\section*{Fringe contrast as a loss gauge: limits and scaling}

A silicon wire with two flat end facets is a Fabry--Perot resonator. Its propagation loss follows from the ratio of the highest to the lowest transmitted power once the facet reflectivity is known. This guide finds where that ratio responds to loss, where the facets dominate it, and which wire length gives the smallest error. At each \textbf{Predict}, stop and commit to an answer before reading on.

\subsection*{1. Premises and the fringe ratio}

One guided mode of one polarization travels in a passive, linear wire of length $L$. Its power decays as $e^{-\alpha z}$ with $\alpha\ge 0$. Both facets have modal power reflectivity $R$, with $0<R<1$, and there is no reflection between them. The source is monochromatic and continuous, and the detector receives light from this mode alone. While the phase is scanned through one fringe, $\alpha$, $R$, the launched power and the coupling efficiencies stay constant.

One round trip multiplies the field by $r e^{i\varphi}$, where
\begin{equation}
r=R\,e^{-\alpha L}
\label{eq:r}
\end{equation}
and $\varphi$ includes the phases of both reflections. Two reflections contribute $\sqrt R\,\sqrt R=R$, and a path $2L$ reduces the field amplitude by $e^{-\alpha L}$. Since $r<1$, the geometric series of emerging fields converges, and the detected power is
\begin{equation}
P(\varphi)=C\left|\sum_{n=0}^{\infty}r^n e^{in\varphi}\right|^2
=\frac{C}{1+r^2-2r\cos\varphi}.
\label{eq:power}
\end{equation}
The factor $C$ contains the launched power, the input and output coupling, and the attenuation of the first pass.

\textbf{Predict:} if the input coupling is halved, what happens to the fringe ratio?

Both extremes are halved, so the ratio stays the same. With $\cos\varphi=1$ at the maximum and $\cos\varphi=-1$ at the minimum,
\begin{equation}
K=\frac{T_{\max}}{T_{\min}}=\left(\frac{1+r}{1-r}\right)^2 .
\label{eq:K}
\end{equation}
Taking the positive root gives $r=(\sqrt K-1)/(\sqrt K+1)$. Inserting \eqref{eq:r} then yields
\begin{equation}
\boxed{\;\alpha=\frac1L\ln\!\left[R\,\frac{\sqrt K+1}{\sqrt K-1}\right]\;}
\label{eq:main}
\end{equation}
This is the power attenuation coefficient; in decibels per unit length it is $(10/\ln 10)\,\alpha$.

\subsection*{2. Dimensional analysis, and one step beyond it}

Of the quantities in \eqref{eq:main}, $\alpha$ is an inverse length, $L$ is a length, and $R$ and $K$ are pure numbers. Dimensional analysis therefore requires $\alpha L=f(K,R)$. At fixed $K$ and $R$, the inferred $\alpha$ scales as $1/L$. Dimensions cannot remove the coupling efficiency, which is itself a pure number. It drops out because it is a common factor in \eqref{eq:power}.

\textbf{Predict:} can the two numbers $\alpha L$ and $R$ be merged into one?

They can, because they enter through the product $r$. Define
\begin{equation}
\rho=\ln\frac1R,\qquad s=\alpha L+\rho,\qquad r=e^{-s}.
\end{equation}
Then \eqref{eq:K} becomes
\begin{equation}
K=\coth^2\frac s2,\qquad K-1=\frac{1}{\sinh^2(s/2)} .
\label{eq:collapse}
\end{equation}
Every wire that satisfies the premises lies on this single curve. A facet counts as an added loss $\rho$, and one fringe ratio cannot tell it from propagation loss. That is why $R$ must be supplied separately.

\subsection*{3. The two ends of the curve}

\textbf{Small $s$.} Here the facets reflect strongly and the loss is low. From $\coth x=1/x+x/3+O(x^3)$ with $x=s/2$,
\begin{equation}
K=\frac4{s^2}+\frac23+O(s^2).
\label{eq:small}
\end{equation}

\textbf{Large $s$.} Here $r$ is small, and expanding \eqref{eq:K} gives
\begin{equation}
K=1+4r+8r^2+O(r^3),\qquad r=e^{-s}.
\label{eq:large}
\end{equation}

\textbf{Predict:} can the crossover be placed where the leading terms of $K-1$, namely $4/s^2$ and $4e^{-s}$, are equal?

Equality would need $e^{s}=s^2$. For $s>0$ the ratio $e^s/s^2$ has its minimum at $s=2$, where it equals $e^2/4>1$, so the terms never meet. A usable marker is $K-1=1$, which by \eqref{eq:collapse} gives
\begin{equation}
s_c=2\ln(1+\sqrt2).
\end{equation}
Its value is 1.76. There $K=2$, while the two-term law \eqref{eq:small} gives 1.95 and the three-term law \eqref{eq:large} gives 1.92.

\subsection*{4. One parameter at a time}

\textbf{Low loss or short wire, fixed $R$.} As $\alpha L\to0$, the ratio tends to the facet limit
\begin{equation}
K_0=\left(\frac{1+R}{1-R}\right)^2 .
\end{equation}
Differentiating \eqref{eq:collapse} gives $dK/ds=-\sqrt K\,(K-1)$ and $d^2K/ds^2=\frac{3}{2}\left(K-\frac{1}{3}\right)(K-1)$. Hence
\begin{equation}
K=K_0-\sqrt{K_0}\,(K_0-1)\,\alpha L+\frac{3}{4}\left(K_0-\frac{1}{3}\right)(K_0-1)(\alpha L)^2+O\big((\alpha L)^3\big).
\label{eq:low}
\end{equation}

\textbf{Predict:} at what length does loss take over from the facets?

Extend the linear part of \eqref{eq:low} until it reaches $K=1$. This happens at
\begin{equation}
\alpha L_c=\frac1{\sqrt{K_0}}=\frac{1-R}{1+R}.
\label{eq:Lc}
\end{equation}
For weak reflection $\alpha L_c$ tends to 1. For $R\to1$ it tends to $(1-R)/2$, so better mirrors reveal loss in shorter wires.

\textbf{High loss or long wire, fixed $R$.} By \eqref{eq:large}, $K-1\to4R\,e^{-\alpha L}$. The fringes fade exponentially, and $\ln(K-1)$ plotted against $L$ approaches a line of slope $-\alpha$ that does not depend on $R$.

\textbf{Reflectivity.} For $R\to0$ at fixed $\alpha L$, $K-1\to4R\,e^{-\alpha L}$ again, with leading correction $8R^2e^{-2\alpha L}$. For $R\to1$, $\rho=(1-R)+(1-R)^2/2+\dots$. If $\alpha L$ is small as well, $K\approx4/(\alpha L+1-R)^2$, and the two losses contribute equally at $\alpha L=1-R$.

\textbf{Fringe ratio.} Since $(\sqrt K-1)(\sqrt K+1)=K-1$, \eqref{eq:main} can be written $\alpha L=\ln[R/(K-1)]+2\ln(\sqrt K+1)$. For $K\to1$,
\begin{equation}
\alpha L=\ln\frac{4R}{K-1}+\frac{K-1}{2}+O\big((K-1)^2\big).
\end{equation}
For large $K$,
\begin{equation}
\alpha L=\frac{2}{\sqrt K}+\frac{2}{3}\,K^{-3/2}-\rho+O(K^{-5/2}).
\end{equation}
The premise $\alpha\ge0$ requires $K\le K_0$, so a large $K$ needs $R$ near 1. A reading above $K_0$ by more than its error contradicts the premises or the value of $R$.

\subsection*{5. Numbers for the 2 mm wire}

Take $L=2$ mm, an assumed modal reflectivity $R=0.30$, and an illustrative reading $K=3.07$. The results below belong to this model wire.

\textbf{Predict:} is this wire closer to its facet limit or to vanishing fringes?

The facet limit is $K_0=3.45$, so the loss has lowered $K$ by 0.379, while 2.07 still separates the reading from $K=1$. Equation \eqref{eq:main} gives $\alpha L=0.0932$ and $\alpha=0.466$ cm$^{-1}$, or 2.02 dB/cm. As a check on \eqref{eq:low}, its linear part returns $K=3.02$, and the quadratic term brings this to 3.07.

The scaling variable is $s=1.30$, below $s_c$. At the same $\alpha$, the takeover length \eqref{eq:Lc} is $L_c=11.6$ mm. The propagation loss equals the facet term $\rho$ at $L=\rho/\alpha=25.8$ mm. The wire is shorter than both.

\subsection*{6. How errors scale with length}

Let $\eta=|\delta R|/R$ and $\varepsilon=|\delta K|/K$ be small relative errors, with $L$ known. Differentiating \eqref{eq:main} gives
\begin{equation}
\delta\alpha=\frac1L\left[\frac{\delta R}{R}-\frac{\sqrt K}{K-1}\,\frac{\delta K}{K}\right],
\qquad \frac{\sqrt K}{K-1}=\frac{\sinh s}{2}.
\end{equation}
To first order, the worst-case error is therefore
\begin{equation}
|\delta\alpha|_{\max}=\frac1L\left[\eta+\frac{\varepsilon}{2}\sinh(\alpha L+\rho)\right].
\label{eq:err}
\end{equation}

\textbf{Predict:} does a longer wire always help?

The reflectivity term falls as $1/L$. The fringe term eventually grows as $\varepsilon e^{\alpha L}/(4RL)$, because the fringes fade. The two terms are equal when $\sinh s=2\eta/\varepsilon$, provided that this $s$ exceeds $\rho$.

First suppose that $R$ is known and $\eta=0$. Setting the derivative of $\sinh(a+\rho)/a$ to zero, with $a=\alpha L$, gives
\begin{equation}
a=\tanh(a+\rho).
\label{eq:opt}
\end{equation}
The difference $a-\tanh(a+\rho)$ is negative at $a=0$, positive at $a=1$, and has slope $\tanh^2(a+\rho)>0$. The root is thus unique, lies below 1, and marks the minimum. Its limits are
\begin{equation}
a\simeq1-2e^{-2}R^2\quad(R\to0),\qquad
a\simeq(3\rho)^{1/3}-\frac{3\rho}{5}\quad(R\to1).
\end{equation}
The first follows from $1-\tanh x\simeq2e^{-2x}$ at $x=1+\rho$. The second follows from rewriting \eqref{eq:opt} as $\rho=\operatorname{artanh}a-a=a^3/3+a^5/5+\dots$ and inverting.

With both errors present, the minimum of \eqref{eq:err} obeys
\begin{equation}
a\cosh(a+\rho)-\sinh(a+\rho)=\frac{2\eta}{\varepsilon}.
\label{eq:opt2}
\end{equation}
The left side starts at $-\sinh\rho$ and has slope $a\sinh(a+\rho)>0$ for $a>0$. It grows without bound, so this root is unique too, and it moves to longer wires as $\eta/\varepsilon$ increases.

For the model wire, assume $\eta=0.05$ and $\varepsilon=0.02$. Keeping $\alpha$ and $R$ fixed while changing the length gives:

\begin{center}
\begin{tabular}{cccc}
$L$ (mm) & $K$ & error from $R$ (dB/cm) & error from $K$ (dB/cm)\\ \hline
2 & 3.07 & 1.09 & 0.368\\
10 & 2.14 & 0.217 & 0.111\\
50 & 1.12 & 0.0434 & 0.149
\end{tabular}
\end{center}

At 2 mm the reflectivity error is the larger one, and alone it amounts to 54\% of the inferred $\alpha$. The two errors become equal at 23.8 mm. The best length is 20.9 mm if $R$ is known, and 34.3 mm with both errors included.

The minimization of the worst-case error \eqref{eq:err} over length is plotted here for the model wire, with $\alpha=0.466$ cm$^{-1}$, $R=0.30$, $\eta=0.05$ and $\varepsilon=0.02$ held fixed. The reflectivity term falls steadily, while the fringe term passes through a minimum and then rises. Their sum is therefore smallest at 34.3 mm, beyond the crossing of the two terms.

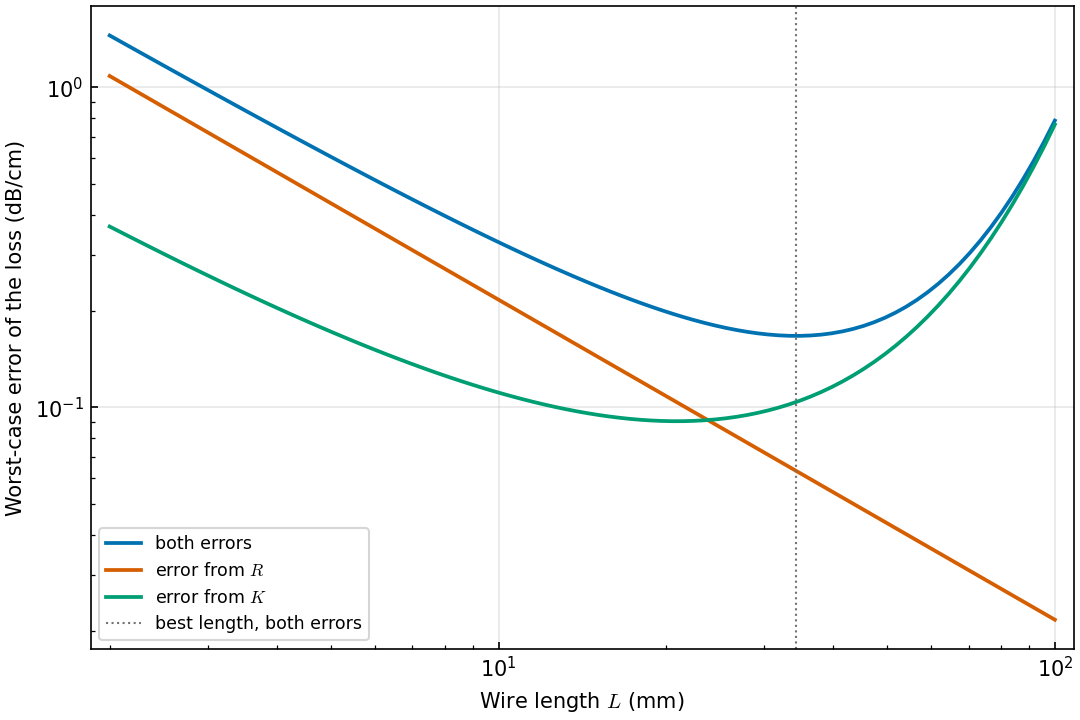

\textbf{Predict:} how could a second wire remove the need to know $R$?

Let two wires share $\alpha$ and $R$ but have lengths $L_1<L_2$. Each reading gives $r_j=(\sqrt{K_j}-1)/(\sqrt{K_j}+1)=R\,e^{-\alpha L_j}$. Dividing cancels $R$:
\begin{equation}
\alpha=\frac{1}{L_2-L_1}\ln\frac{r_1}{r_2}.
\end{equation}
The common reflectivity error then drops out, and the prefactor $1/L$ becomes $1/(L_2-L_1)$.